The shared line in (c) tells you that the three contacts have the same total resistance. It doesn't follow, as you concluded, that they have the same contact resistivity $\rho_c$, the interface voltage divided by the current density through the interface. You can get $\rho_c$ for each contact with a ruler.

At the front edge, all three curves in (b) start from the same voltage $V(0)$. The current crossing into the metal there is whatever the sheet loses, so it's the initial steepness in (a):

$$\rho_c=\frac{W\,V(0)}{|dI/dx|_{x=0}}$$

Here $W$ is the contact width. Lay a tangent on a curve in (a) at $x=0$ and call the point where it reaches zero current $x_t$. The initial slope is then $I(0)/x_t$, which gives

$$\rho_c=W\,\frac{V(0)}{I(0)}\,x_t .$$

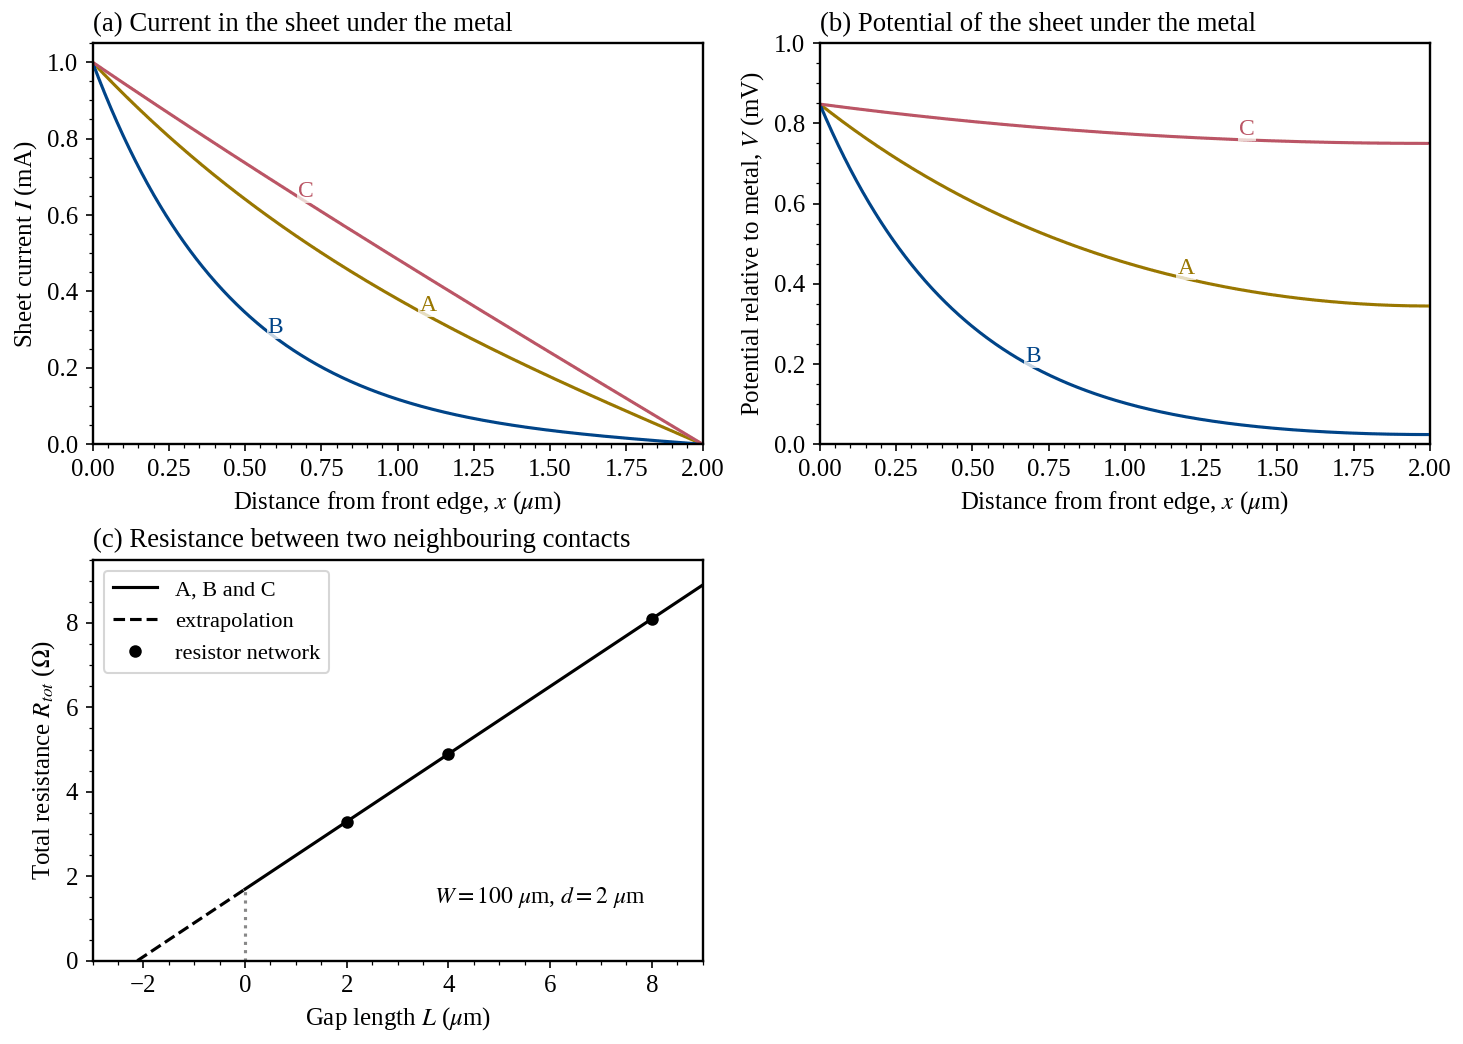

The ratio $V(0)/I(0)$ is the resistance of one contact, half the intercept at $L=0$ in (c), or about $0.85\ \Omega$. For C, I get $x_t\approx1.85\ \mu\mathrm{m}$, so

$$\rho_c\approx100\times0.85\times1.85\approx157\ \Omega\,\mu\mathrm{m}^2\approx1.6\times10^{-6}\ \Omega\,\mathrm{cm}^2 .$$

Now draw the tangent for B. Your $\rho_c$ should come out at roughly a quarter of C's.

So why doesn't B, with the better interface, have the lower resistance? Compare the initial slopes in (b). Both sheets carry 1 mA at the front edge, yet B's potential drops much faster, so its sheet under the metal is far more resistive. These calculated examples were chosen so that the two differences compensate exactly.

In a real measurement you wouldn't have (a) or (b), and the line alone couldn't separate the cases. One more voltage would: put a third contact beyond the second and connect it only to a voltmeter. In this uniform thin-sheet model, with the strip exactly as wide as the contacts, it picks up the sheet potential at the second contact's far edge. Check the right-hand ends of the curves in (b) to see how clearly that tells B from C.